The 2P$_{3/2}$ state of deuterium splits into three hyperfine levels, labelled by total angular momentum $F$. To extract the nuclear quadrupole moment $Q$ from their energies, one can fit

$$E=E_0+AX+\tfrac{B}{2}\left(X^2+\tfrac{X}{2}-\tfrac52\right),$$

where $X=\mathbf I\cdot\mathbf J$ couples the nuclear spin to the electron's angular momentum, $A$ is the magnetic constant and $B\propto Q$. The figure shows two calculated sets of small shifts: one from magnetic mixing with 2P$_{1/2}$, the other from a small $Q$ chosen for comparison.

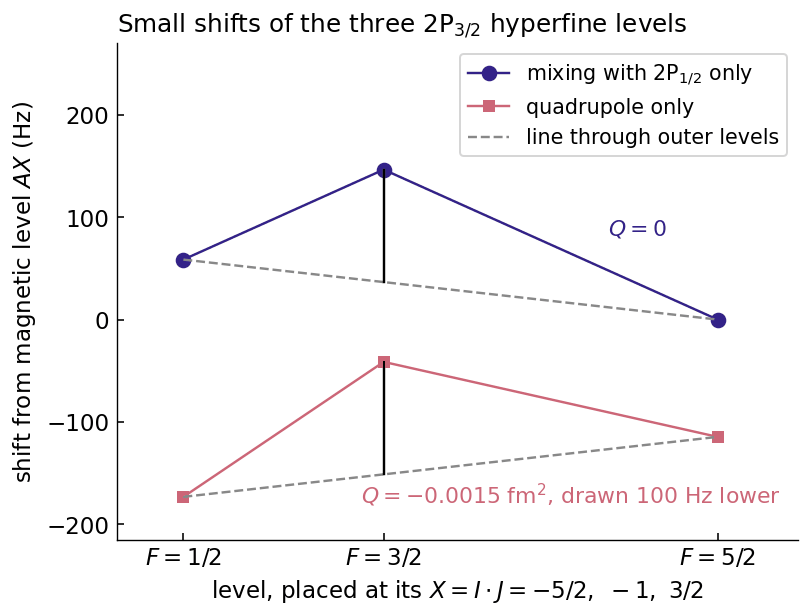

**Exercise**

1. The fit, with $E_0$, $A$ and $B$ all free, receives levels that contain the magnetic energy $AX$ and the dark blue shifts. Which $B$ and which $Q$ does it report?
2. Suppose you hold $A$ at a calculated value and leave $E_0$ and $B$ free. How accurate must that value be for the fit to tell the two sets apart? Corrections left out of this calculation could change $A$ by roughly 100 Hz. Is it accurate enough?

**Solution**

1. $E_0$ and $A$ absorb any straight line, so $B$ is set only by the height $h$ of the middle level above the line through the outer two. For the fitted quadratic,

$$h=\tfrac B2(-1+\tfrac52)(-1-\tfrac32)=-\tfrac{15}{8}B.$$

The upper black bar has $h\approx110$ Hz, giving $B\approx-59$ Hz. The lower bar is equally long, so the fit reports the $Q$ written beside the salmon points, although the nucleus behind the blue points has none. The 100 Hz displacement disappears into $E_0$.

2. What still separates the sets is the tilt of the dashed lines. Over four units of $X$, one falls by about 60 Hz and the other rises by as much. Their slopes differ by $120/4=30$ Hz, which a free $A$ absorbs. A fixed $A$ must therefore be accurate to well within 30 Hz. An uncertainty of roughly 100 Hz is too large, so the mixing shifts should be calculated and subtracted before the fit.